Dear colleague,

Take a Si(100)-$2\times1$ surface in equilibrium with H$_2$ gas at $T=750\,\mathrm{K}$. I shall work out its hydrogen coverage in a model where two atoms attract each other when they share a surface dimer, and then show how you can obtain that attraction from two pressure readings.

\section*{The problem}

The model surface consists of identical, independent dimers with two equivalent sites each. A site is empty or holds one hydrogen atom, and the coverage $\theta$ is the fraction of sites that are occupied. Each adsorbed atom has a single state apart from its nuclear spin, so no excited vibrations are counted.

Energies are measured from a free molecule at rest in its ground state. Turning that molecule into two atoms that sit alone on different dimers releases the energy $D$, so a singly occupied dimer has the energy $-D/2$. Two atoms on the same dimer release the further pairing energy $\varepsilon\ge0$, so a doubly occupied dimer has the energy $-D-\varepsilon$. I assume $D=1.7\,\mathrm{eV}$ and $\varepsilon=0.25\,\mathrm{eV}$.

The gas is ideal, has the pressure $p$, and is at the temperature of the surface. Its molecules have the mass $m=2\,\mathrm{amu}$ and stay in their vibrational ground state. I treat them as classical rigid rotors with symmetry number 2 and an assumed rotational temperature $T_r=90\,\mathrm{K}$, where $k_BT_r$ is the rotational constant expressed as an energy. Since $D$, $\varepsilon$ and $T_r$ are assumed, the numbers below belong to the model and are not measured properties of silicon or hydrogen.

\begin{enumerate}
\item[(a)] Derive the isotherm $\theta(p)$ and evaluate its constants.
\item[(b)] Find the pressures that give $\theta=0.01$, $0.1$, $0.5$, $0.9$ and $0.99$, and the share of the adsorbed atoms that are paired at each of them.
\item[(c)] Find how steep the isotherm is, and where it follows a square-root law in $p$.
\item[(d)] Derive the limit of strong pairing and bound its error at the assumed $\varepsilon$.
\item[(e)] Suppose that you read $p_a=0.003\,\mathrm{Pa}$ at $\theta=1/10$ and $p_b=0.5\,\mathrm{Pa}$ at $\theta=9/10$. These readings are made up for the exercise, and their ratio has a relative uncertainty of $\pm0.1$. Treating $\varepsilon$ and $D$ now as unknown, find them.
\end{enumerate}

\section*{Solution}

\subsection*{(a) The isotherm}

The gas fixes the chemical potential, so I begin there. Let each nucleus have $w$ spin states. One molecule in a volume $V$ has the partition function $Z_1=w^2q_rV/\lambda^3$. The thermal wavelength $\lambda$ comes from the integral over one component $P$ of the momentum, and the rotational factor $q_r$ from the integral over the angular momentum $J$:
\begin{equation}
\frac{1}{\lambda}=\frac{1}{h}\int_{-\infty}^{\infty}e^{-P^2/2mk_BT}\,dP=\frac{\sqrt{2\pi mk_BT}}{h},
\end{equation}
\begin{equation}
q_r=\frac12\int_0^\infty(2J+1)\,e^{-J(J+1)T_r/T}\,dJ=\frac{T}{2T_r}.
\end{equation}
For $N$ molecules the partition function is $Z_1^N/N!$, and for large $N$ the chemical potential is $\mu=k_BT\ln(N/Z_1)$. With $pV=Nk_BT$ this becomes
\begin{equation}
\mu=k_BT\ln\frac{p}{w^2p_0},\qquad p_0=\frac{k_BT\,q_r}{\lambda^3}.
\label{eq:mu}
\end{equation}

In equilibrium each adsorbed atom has the chemical potential $\mu/2$, because one molecule yields two atoms. An atom alone on a given site therefore has, relative to the empty dimer, the statistical weight
\begin{equation}
z=w\,e^{(D+\mu)/2k_BT}=\sqrt{Kp},\qquad K=\frac{e^{D/k_BT}}{p_0}.
\label{eq:z}
\end{equation}
The nuclear spin has cancelled, and $K$ is an inverse pressure.

A dimer has four occupation patterns. The empty one has the weight 1, and each of the two singly occupied ones has the weight $z$. The doubly occupied one has the weight $gz^2$, where $g=e^{\varepsilon/k_BT}$. The grand partition function of one dimer is their sum,
\begin{equation}
\Xi=1+2z+gz^2,
\end{equation}
and the probabilities of finding zero, one or two atoms on it are
\begin{equation}
P_0=\frac{1}{\Xi},\qquad P_1=\frac{2z}{\Xi},\qquad P_2=\frac{gz^2}{\Xi}.
\label{eq:prob}
\end{equation}
As the dimers are identical and independent, the coverage is the mean number of atoms on one dimer divided by its two sites, $\theta=(P_1+2P_2)/2$. This gives the isotherm
\begin{equation}
\theta=\frac{z+gz^2}{1+2z+gz^2},\qquad z=\sqrt{Kp},\qquad g=e^{\varepsilon/k_BT}.
\label{eq:iso}
\end{equation}
Without pairing, $g=1$, the denominator is $(1+z)^2$ and you recover the dissociative Langmuir isotherm $\theta=\sqrt{Kp}/(1+\sqrt{Kp})$.

For our data $k_BT=0.0646\,\mathrm{eV}$, $\lambda=0.0451\,\mathrm{nm}$ and $q_r=4.17$. Equation~(\ref{eq:mu}) then gives
\begin{equation}
p_0=\frac{(1.04 \times 10^{-20}\,\mathrm{J})\times 4.17 }{ 9.16 \times 10^{-32}\,\mathrm{m^3}}=4.71 \times 10^{11}\,\mathrm{Pa}.
\end{equation}
The two exponents are $D/k_BT=26.30$ and $\varepsilon/k_BT=3.868$, so that
\begin{equation}
K=0.563\,\mathrm{Pa^{-1}},\qquad g=47.9.
\end{equation}

\subsection*{(b) Pressures and paired atoms}

Since $1-\theta=(1+z)/\Xi$, the ratio of occupied to empty sites is
\begin{equation}
\frac{\theta}{1-\theta}=\frac{z(1+gz)}{1+z}.
\label{eq:odds}
\end{equation}
It equals 1 when $gz^2=1$. Half coverage is therefore reached at
\begin{equation}
p_{1/2}=\frac{1}{gK}=p_0\,e^{-(D+\varepsilon)/k_BT}=0.0371\,\mathrm{Pa}.
\label{eq:half}
\end{equation}
With the same $D$ and no pairing you would need $1/K=1.78\,\mathrm{Pa}$, which is higher by the factor $g$.

For a general coverage, Eq.~(\ref{eq:odds}) is the quadratic equation $g(1-\theta)z^2+(1-2\theta)z-\theta=0$. For $0<\theta<1$ the product of its roots is negative, so one root is positive:
\begin{equation}
z=\frac{2\theta-1+\sqrt{(1-2\theta)^2+4g\theta(1-\theta)}}{2g(1-\theta)},\qquad p=\frac{z^2}{K}.
\label{eq:inv}
\end{equation}
By Eq.~(\ref{eq:prob}), the share of the adsorbed atoms that have a partner on their dimer is
\begin{equation}
f=\frac{2P_2}{P_1+2P_2}=\frac{gz}{1+gz}.
\label{eq:f}
\end{equation}
Equations~(\ref{eq:inv}) and (\ref{eq:f}) give the following values.

\begin{center}
\begin{tabular}{cccc}
\hline
$\theta$ & $z$ & $p$ (Pa) & $f$ \\
\hline
$0.01$ & $0.00749$ & $9.97 \times 10^{-5}$ & $0.264$ \\
$0.1$ & $0.0398$ & $0.00281$ & $0.656$ \\
$0.5$ & $0.145$ & $0.0371$ & $0.874$ \\
$0.9$ & $0.525$ & $0.490$ & $0.962$ \\
$0.99$ & $2.79$ & $13.8$ & $0.993$ \\
\hline
\end{tabular}
\end{center}

For $g=1$, Eq.~(\ref{eq:f}) reduces to $f=\theta$, so you can see the effect of pairing by comparing the last column with the first. At $\theta=0.1$ more than half of the atoms are already paired. At half coverage the fraction of singly occupied dimers is $P_1=1/(1+\sqrt g)=0.126$, against $1/2$ without pairing, and the remaining dimers are empty or full in equal numbers.

\subsection*{(c) The slope and the square-root law}

I suggest that you plot $\ln[\theta/(1-\theta)]$ against $\ln p$, because the isotherm without pairing is then a straight line of slope $1/2$. To find the slope with pairing, take the logarithm of Eq.~(\ref{eq:odds}) and use $d\ln z=\frac12\,d\ln p$:
\begin{equation}
\nu=\frac{d\ln[\theta/(1-\theta)]}{d\ln p}
=\frac12\left(1+\frac{gz}{1+gz}-\frac{z}{1+z}\right)
=\frac12+\frac{(g-1)z}{2(1+z)(1+gz)}.
\label{eq:slope}
\end{equation}
For finite $g$ the slope tends to $1/2$ both as $z\to0$ and as $z\to\infty$. For $g>1$ it is largest where $(1+z)(1+gz)/z=1+g+gz+1/z$ is smallest. This happens at $z=1/\sqrt g$, that is, at half coverage, where
\begin{equation}
\nu_{\max}=\frac{\sqrt g}{1+\sqrt g}=0.874.
\end{equation}
At $\theta=0.1$ the slope is $0.809$, and at $\theta=0.01$ it has fallen to $0.628$.

The expansion of Eq.~(\ref{eq:iso}) at low pressure is
\begin{equation}
\theta=z+(g-2)z^2+O(z^3).
\end{equation}
The square-root law $\theta\simeq\sqrt{Kp}$ thus holds for $gz\ll1$, which by Eq.~(\ref{eq:f}) is the range where most atoms are unpaired. I define the crossover by $gz=1$, where paired and unpaired atoms are equally numerous. Its pressure and coverage are
\begin{equation}
p_\times=\frac{1}{g^2K}=\frac{p_{1/2}}{g}=7.76 \times 10^{-4}\,\mathrm{Pa},\qquad
\theta_\times=\frac{2}{g+3}=0.0393.
\label{eq:cross}
\end{equation}
To see the square-root law on the dilute side in this model, you must therefore work at coverages well below $0.0393$.

\subsection*{(d) Strong pairing}

The pressure $p_{1/2}$ moves as $g$ grows, so I take the limit at fixed $p/p_{1/2}$. Introduce
\begin{equation}
y=\sqrt g\,z=\sqrt{p/p_{1/2}},\qquad s=\frac{1}{\sqrt g}=e^{-\varepsilon/2k_BT}.
\end{equation}
The isotherm becomes
\begin{equation}
\theta=\frac{sy+y^2}{1+2sy+y^2}.
\label{eq:scaled}
\end{equation}
Its position on the pressure axis is set by $p_{1/2}$ and its shape by the single number $s$, here $0.145$. The terms that contain $s$ come from the singly occupied dimers. They vanish as $s\to0$ at fixed $y$, leaving
\begin{equation}
\theta_L=\frac{y^2}{1+y^2}=\frac{gKp}{1+gKp}.
\label{eq:limit}
\end{equation}
This is a Langmuir isotherm in the first power of $p$, with slope $\nu=1$. In this limit each dimer is empty or full and acts as one site for a whole molecule, with the binding energy $D+\varepsilon$. It follows that a slope of 1 in your plot would not by itself show that the molecules adsorb intact: every adsorbed molecule of this model is dissociated.

The plot below shows $\theta/(1-\theta)$ against $p$ on logarithmic axes for $T=750\,\mathrm{K}$, $D=1.7\,\mathrm{eV}$ and $\varepsilon=0.25\,\mathrm{eV}$, together with the straight lines for no pairing (slope $1/2$) and for the strong-pairing limit (slope 1). The full isotherm follows the line without pairing well below $p_\times$ and is steepest at $p_{1/2}$, where it crosses the strong-pairing line with the slope $0.874$. At high pressure you see it return to the slope $1/2$, now above the line without pairing by the factor $g=47.9$.

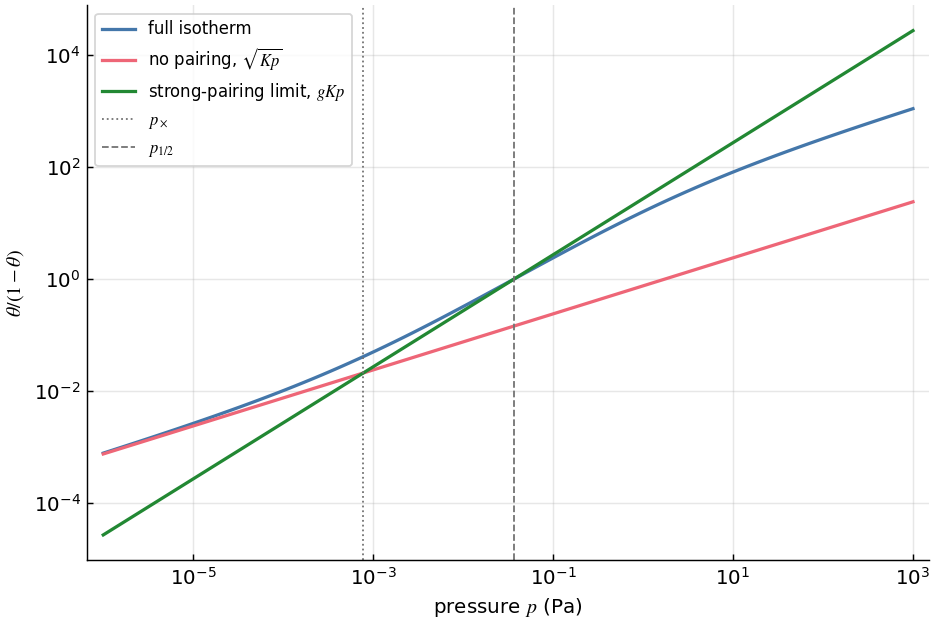

Subtracting Eq.~(\ref{eq:limit}) from Eq.~(\ref{eq:scaled}) gives the error of the limit,
\begin{equation}
\theta-\theta_L=\frac{s\,y\,(1-y^2)}{(1+y^2)(1+2sy+y^2)}.
\label{eq:dev}
\end{equation}
The limiting form is thus too low below $p_{1/2}$, correct at $p_{1/2}$, and too high above it. Dropping the positive term $2sy$ from the denominator can do nothing but increase the magnitude. With $y=\tan\varphi$ we have $y(1-y^2)/(1+y^2)^2=\frac14\sin4\varphi$, and hence, at every pressure,
\begin{equation}
|\theta-\theta_L|\le\frac s4=\frac14\,e^{-\varepsilon/2k_BT}=0.0361.
\label{eq:bound}
\end{equation}
Numerical maximisation of Eq.~(\ref{eq:dev}) gives a largest difference of $0.0328$, within this bound. By Eq.~(\ref{eq:bound}), a sufficient condition for an error of at most $\delta$ is $\varepsilon\ge2k_BT\ln(1/4\delta)$. For $\delta=0.01$ at our temperature this asks for $\varepsilon\ge0.416\,\mathrm{eV}$.

The bound concerns the absolute error. The ratio $\theta_L/\theta$ behaves as $gz$ at low pressure and so tends to zero. At the pressure where $\theta=0.01$, Eq.~(\ref{eq:limit}) gives $\theta_L=0.00268$, too small by a factor of $3.7$. For such coverages you need the full isotherm, Eq.~(\ref{eq:iso}).

\subsection*{(e) The energies from two readings}

Replacing $y$ by $1/y$ in Eq.~(\ref{eq:scaled}) turns $\theta$ into $1-\theta$. Your two coverages add up to 1, so their values of $y$ are reciprocal. Call them $1/u$ and $u$. Then $p_a=p_{1/2}/u^2$ and $p_b=p_{1/2}u^2$, or
\begin{equation}
p_{1/2}=\sqrt{p_ap_b},\qquad u=\rho^{1/4},\qquad \rho=\frac{p_b}{p_a}.
\end{equation}
In the scaled variables Eq.~(\ref{eq:odds}) reads $\theta/(1-\theta)=y(s+y)/(1+sy)$. At $\theta=9/10$ and $y=u$ this is $su+u^2=9(1+su)$, which is linear in $s$. Therefore
\begin{equation}
s=\frac{u^2-9}{8u},\qquad \varepsilon=-2k_BT\ln\frac{u^2-9}{8u}.
\label{eq:epsread}
\end{equation}
No pairing, $s=1$, corresponds to $\rho=9^4$, and the strong-pairing limit, $s\to0$, to $\rho\to9^2$. A ratio outside this interval is incompatible with the model for $\varepsilon\ge0$. The pressures tabulated in part (b) have $\rho=174$.

Your readings give $\rho=167$, $u=3.593$ and $s=0.136$, so that
\begin{equation}
\varepsilon=-2\,(0.0646\,\mathrm{eV})\,\ln(0.136)=0.258\,\mathrm{eV}.
\end{equation}
At the upper and lower ends of the uncertainty in $\rho$, Eq.~(\ref{eq:epsread}) gives $0.242\,\mathrm{eV}$ and $0.278\,\mathrm{eV}$, respectively. This interval contains the value assumed in parts (a) to (d). The local sensitivity follows by differentiation, with $du/d\ln\rho=u/4$:
\begin{equation}
\frac{d\varepsilon}{d\ln\rho}=-\frac{k_BT}{2}\,\frac{u^2+9}{u^2-9}=-0.181\,\mathrm{eV}.
\end{equation}
It diverges as $\rho\to9^2$. If your error bar on $\rho$ reaches down to $9^2$, the readings set a lower bound on $\varepsilon$ and no upper bound.

Finally, the readings give $p_{1/2}=\sqrt{p_ap_b}=0.0387\,\mathrm{Pa}$, and Eq.~(\ref{eq:half}) yields
\begin{equation}
D+\varepsilon=k_BT\ln\frac{p_0}{p_{1/2}}=1.947\,\mathrm{eV},\qquad D=1.69\,\mathrm{eV}.
\end{equation}
This value of $D$ depends on the assumed rotor model through $p_0$, and on the absolute calibration of your gauge: multiplying both readings by a factor $\gamma$ shifts it by $-k_BT\ln\gamma$. In Eq.~(\ref{eq:epsread}) both $p_0$ and $\gamma$ have cancelled, so the pairing energy follows from the temperature and the ratio of your two pressures.